# Fixed-spin-moment energy and the metamagnetic criterion

**Result.** Let $E(M)$ be the lowest total energy at spin moment $M$. Then

$$\frac{dE}{dM}=B=\frac{E_{F\uparrow}-E_{F\downarrow}}{2\mu_B}.$$

If $E(M)=\tfrac12aM^2+\tfrac14bM^4+\tfrac16cM^6$ with $a,c>0$ and $b<0$, the ratio $r=ac/b^2$ decides the magnetic behaviour:

| Range | Behaviour |
|---|---|
| $r<3/16$ | the ground state is a ferromagnet |
| $3/16<r<9/20$ | the ground state is a paramagnet, and a field drives a first-order transition |
| $r\ge 9/20$ | the ground state is a paramagnet, and $M$ grows continuously with field |

## Conventions

- $E$, $M$ and the electron numbers $N_\uparrow,N_\downarrow$ refer to one formula unit of LuCo$_2$. The energy zero is $E(0)=0$.
- Up electrons carry the moment $+\mu_B$ along the field, down electrons $-\mu_B$. Hence $M=\mu_B(N_\uparrow-N_\downarrow)$, while $N=N_\uparrow+N_\downarrow$ is fixed.
- $E_{F\uparrow}$ and $E_{F\downarrow}$ are the highest filled Kohn–Sham levels of the two spin channels in the constrained calculation. Both are counted from one common zero and exclude the energy of the field $B$.
- In a uniform field $B\ge0$ the equilibrium moment minimises $E(M)-BM$ over all $M$. "Paramagnet" means that $M=0$ is the minimiser at $B=0$; "ferromagnet" means that the minimisers there have $M\neq0$.
- A first-order transition at $B_c>0$ means that two different moments $M_1<M_2$ minimise $E-B_cM$.

## Route A: count electrons, then study the magnetisation curve

### A1. The slope of the energy

Fixing $M$ and $N$ fixes $N_\uparrow$ and $N_\downarrow$ separately. Each channel is filled from the bottom up to its own Fermi level. By Janak's theorem, the derivative of the Kohn–Sham total energy with respect to an occupation number is the eigenvalue of that level. Electrons added to or removed from a channel enter or leave at its Fermi level, so

$$dE=E_{F\uparrow}\,dN_\uparrow+E_{F\downarrow}\,dN_\downarrow .$$

At fixed $N$, $dN_\uparrow=-dN_\downarrow=dM/(2\mu_B)$. Therefore

$$\frac{dE}{dM}=\frac{E_{F\uparrow}-E_{F\downarrow}}{2\mu_B}.$$

A moment that minimises $E-BM$ satisfies $dE/dM=B$. The slope is thus the field that makes this $M$ stationary.

*Check on a model with interactions.* With $n=N_\uparrow-N_\downarrow$, take

$$E=\tfrac35k\left(N_\uparrow^{5/3}+N_\downarrow^{5/3}\right)-\tfrac14Jn^2 .$$

Its top levels are $E_{F\uparrow}=kN_\uparrow^{2/3}-\tfrac12Jn$ and $E_{F\downarrow}=kN_\downarrow^{2/3}+\tfrac12Jn$. Differentiating $E$ at fixed $N$ gives

$$\frac{dE}{dn}=\tfrac12k\left(N_\uparrow^{2/3}-N_\downarrow^{2/3}\right)-\tfrac12Jn=\tfrac12(E_{F\uparrow}-E_{F\downarrow}),$$

as required. The exchange splitting belongs in the two Fermi levels.

### A2. Reduced variables

Set $M=\sqrt{|b|/c}\;m$, $E=(|b|^3/c^2)\,e$ and $B=(|b|^{5/2}/c^{3/2})\,h$. Then

$$e=\tfrac12rm^2-\tfrac14m^4+\tfrac16m^6,\qquad h=\frac{de}{dm}=rm-m^3+m^5 .$$

A single parameter, $r$, is left.

### A3. The ground state at zero field

Completing the square gives

$$\frac{e}{m^2}=\frac16\left(m^2-\frac34\right)^2+\frac12\left(r-\frac3{16}\right).$$

- If $r>3/16$, then $e>0$ for every $m\ne0$, and the paramagnet is the ground state.
- If $r<3/16$, then $e<0$ at $m^2=3/4$, and the ground state is a ferromagnet. The state $m=0$ is still a local minimum, because $e''(0)=r>0$.
- If $r=3/16$, the states $m=0$ and $m^2=3/4$ have equal energy at zero field.

### A4. The shape of the magnetisation curve

The slope of the curve is

$$\frac{dh}{dm}=r-3m^2+5m^4 ,$$

a quadratic in $m^2$ with discriminant $9-20r$.

If $r\ge9/20$, the slope is nowhere negative and vanishes at most at $m^2=3/10$ (for $r=9/20$). So $h$ rises strictly with $m$, each field has one moment, and there is no jump.

If $r<9/20$, the slope is negative between $m_-$ and $m_+$, where

$$m_\mp^2=\frac{3\mp\sqrt{9-20r}}{10}.$$

Here $e''<0$, so no minimiser lies between $m_-$ and $m_+$.

### A5. A jump must occur for $3/16<r<9/20$

First, the minimiser never decreases with field. Let $m$ minimise $e-hm$ at field $h$, and let $m'$ do so at $h'$. Then

$$e(m)-hm\le e(m')-hm',\qquad e(m')-h'm'\le e(m)-h'm .$$

Adding the two gives $(h'-h)(m'-m)\ge0$.

Second, the minimiser starts near zero. By A3, $e\ge\kappa m^2$ with $\kappa=\tfrac12(r-\tfrac3{16})>0$. A minimiser has $e-hm\le0$, the value at $m=0$. Hence $m\le h/\kappa$, which tends to zero with $h$.

Third, for $h>h(m_-)$ the equation $h(m)=h$ has its one positive solution above $m_+$.

The minimiser thus starts below $m_-$, ends above $m_+$, and cannot lie between them. It must jump at some $h_c>0$. By continuity of $e-hm$, the moments on both sides of the jump minimise the energy at $h_c$. This is the first-order transition. With A3 and A4, it starts from the paramagnet exactly when $3/16<r<9/20$.

## Route B: Lagrange multiplier, then a common tangent

### B1. The multiplier is the field

Regard the constrained calculation as a search for a stationary point of

$$L=E[n_\uparrow,n_\downarrow]-B\left(M[n_\uparrow,n_\downarrow]-M\right)-\mu\left(N[n_\uparrow,n_\downarrow]-N\right),$$

where $n_\uparrow,n_\downarrow$ are the spin densities and $B,\mu$ are multipliers. At the solution both brackets vanish, so $L=E(M)$. When the prescribed $M$ changes, the changes of the densities and multipliers contribute nothing to first order, since $L$ is stationary in them. The explicit dependence remains:

$$\frac{dE}{dM}=\frac{\partial L}{\partial M}=B .$$

The term $-BM[n_\uparrow,n_\downarrow]$ shifts the up levels by $-\mu_BB$ and the down levels by $+\mu_BB$. The shifted levels are filled to the common value $\mu$:

$$E_{F\uparrow}-\mu_BB=\mu=E_{F\downarrow}+\mu_BB .$$

Subtraction gives $E_{F\uparrow}-E_{F\downarrow}=2\mu_BB$. No derivative with respect to an occupation number was taken.

### B2. A transition is a common tangent

Suppose that $M_1<M_2$ both minimise $E-BM$ at some $B>0$. Both are positive: replacing a negative $M$ by $-M$ lowers the energy, and at $M=0$ the slope is $-B\neq0$. Call the minimum value $-K$. The polynomial $E-BM+K$ is nowhere negative and touches zero at $M_1$ and $M_2$, so both are double roots. With $s=M_1+M_2$ and $p=M_1M_2$,

$$E-BM+K=\frac c6\,(M^2-sM+p)^2\,(M^2+uM+v).$$

Compare coefficients:

- $M^5$: $u=2s$.
- $M^3$: $v=s^2+p$, after division by $s>0$.
- $M^4$: $b=\tfrac23c\,(3p-2s^2)$.
- $M^2$: $a=\tfrac13c\,(s^4-s^2p+3p^2)$.
- $M^1$: $B=\tfrac13c\,s^3p$.

The last factor is $(M+s)^2+p>0$. Conversely, then, any $s>0$ and $p>0$ with distinct real $M_1,M_2$ give two global minimisers.

### B3. The range of $r$

Let $t=p/s^2$. Positive moments require $t>0$, and $(M_2-M_1)^2=s^2-4p>0$ requires $t<1/4$. The coefficients give

$$r=\frac{ac}{b^2}=\frac{3(1-t+3t^2)}{4(2-3t)^2}.$$

Define $q=\sqrt{80r-11}$. Inserting $r$ turns the radicand into a perfect square:

$$q=\frac{4+9t}{2-3t},\qquad \frac{dq}{dt}=\frac{30}{(2-3t)^2}>0 .$$

As $t$ runs from 0 to 1/4, $q$ rises from 2 to 5, and $r=(q^2+11)/80$ rises from $3/16$ to $9/20$. Both ends are excluded. Each $r$ in between belongs to one $t$, and the value of $b$ then fixes $s$. Hence a first-order transition at $B>0$ exists if and only if $3/16<r<9/20$.

Solving for $t=2(q-2)/[3(q+3)]$ gives the transition explicitly:

$$s^2=\frac{3|b|(q+3)}{20c},\qquad p=\frac{|b|(q-2)}{10c},$$

$$B_c=\frac{c\,s^3p}{3},\qquad M_{1,2}=\frac{s\mp\sqrt{s^2-4p}}{2}.$$

### B4. The ferromagnet

At $B=0$ a minimiser $M_0>0$ is accompanied by $-M_0$, so

$$E+K=\frac c6(M^2-M_0^2)^2(M^2+v).$$

Put $y=cM_0^2/|b|$. The $M^4$ coefficient gives $v=(|b|/c)(2y-\tfrac32)$, and the $M^2$ coefficient gives $r=y(1-y)$. The right-hand side is nowhere negative if and only if $v\ge0$, that is $y\ge3/4$. Since $r>0$, also $y<1$. On $3/4\le y<1$ the ratio $r$ falls from $3/16$ towards zero.

Nonzero minimisers at zero field therefore exist if and only if $r\le3/16$. For $r<3/16$, $v>0$ and $E(0)$ lies above the minimum, so the ground state is a ferromagnet. For $r>3/16$ the minimiser is $M=0$, so the transition of B3 starts from the paramagnet.

## Worked numbers

Take a model of the LuCo$_2$ kind with assumed coefficients per formula unit: $a\mu_B^2=$ 20 meV, $|b|\mu_B^4=$ 36 meV with $b<0$, and $c\mu_B^6=$ 20 meV. The results belong to this model, not to the compound.

The ratio is $r=$ 0.309, which lies between $3/16$ and $9/20$. The model is a paramagnet with a field-induced first-order transition.

| Quantity | Value |
|---|---|
| transition field $B_c$ | 85.8 T |
| moment before the jump, $M_1$ | 0.290 $\mu_B$ |
| moment after the jump, $M_2$ | 1.05 $\mu_B$ |
| $E_{F\uparrow}-E_{F\downarrow}$ at $M_1$ and at $M_2$ | 9.93 meV |
| $E(M_2)-E(M_1)=B_c(M_2-M_1)$ | 3.80 meV |

The two Fermi-level splittings agree because both moments are stationary in the same field.

The turning points of A4 give the limits of local stability. The low-moment state is a local minimum up to $B(M_-)=$ 106 T, and the high-moment state down to $B(M_+)=$ 61.3 T, where $M_\mp=\sqrt{|b|/c}\;m_\mp$.

Between its two turning points the curve of $B=dE/dM$ falls as $M$ grows, yet it stays above zero for every $M>0$ shown. It is drawn for the model's $a\mu_B^2=$ 20 meV, $|b|\mu_B^4=$ 36 meV and $c\mu_B^6=$ 20 meV. The line $B=B_c$ crosses it three times, and the equilibrium moment jumps from the first crossing, $M_1$, to the last, $M_2$.

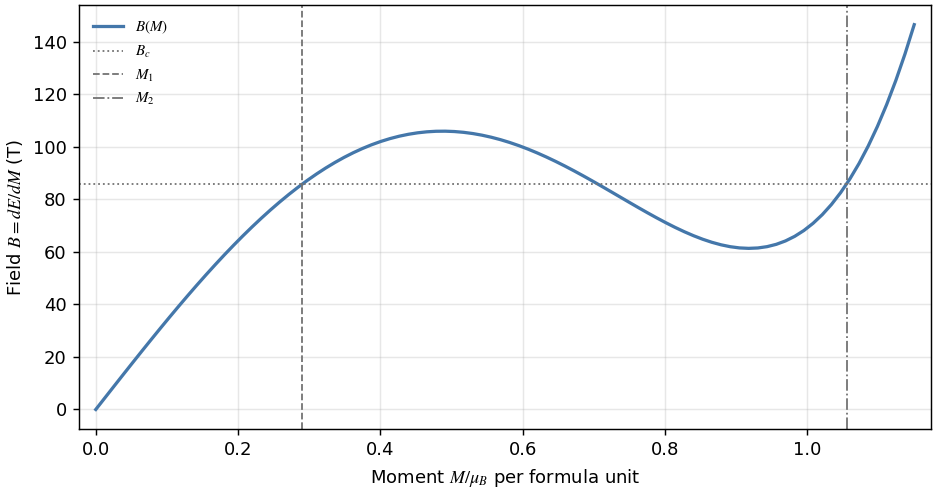

**Do not look for a second minimum of $E(M)$ alone.** A stationary point at $M\ne0$ and $B=0$ needs $a+bM^2+cM^4=0$, hence $r\le1/4$. The model has $r>1/4$, so its $E(M)$ has one minimum, at $M=0$, and the transition still occurs. The sign to look for is a range of $M$ in which $E_{F\uparrow}-E_{F\downarrow}$ falls as $M$ grows.

## What each route assumes

**Both routes** assume:

- zero temperature, a fixed lattice and a uniform moment;
- collinear spins without spin–orbit coupling, so that $N_\uparrow$ and $N_\downarrow$ are well defined;
- a field that acts on the spin moment alone, with $\mu_B$ per electron;
- the sixth-order polynomial with $a,c>0$ and $b<0$, and equilibrium at the global minimum of $E-BM$.

**Route A** also assumes Janak's theorem and a Fermi level inside a band in each channel, so that electrons can be moved at $E_{F\uparrow}$ and $E_{F\downarrow}$. Its criterion rests on the sign of $E$, the sign of $E''$ and the monotonic minimiser. It proves that a jump exists without computing $B_c$.

**Route B** also assumes that the constrained densities and multipliers vary smoothly with $M$, and that the shifted Kohn–Sham levels are filled to one common $\mu$ at a band energy in both channels. Its criterion rests on factorising the polynomial, and so yields $B_c$, $M_1$ and $M_2$ as well.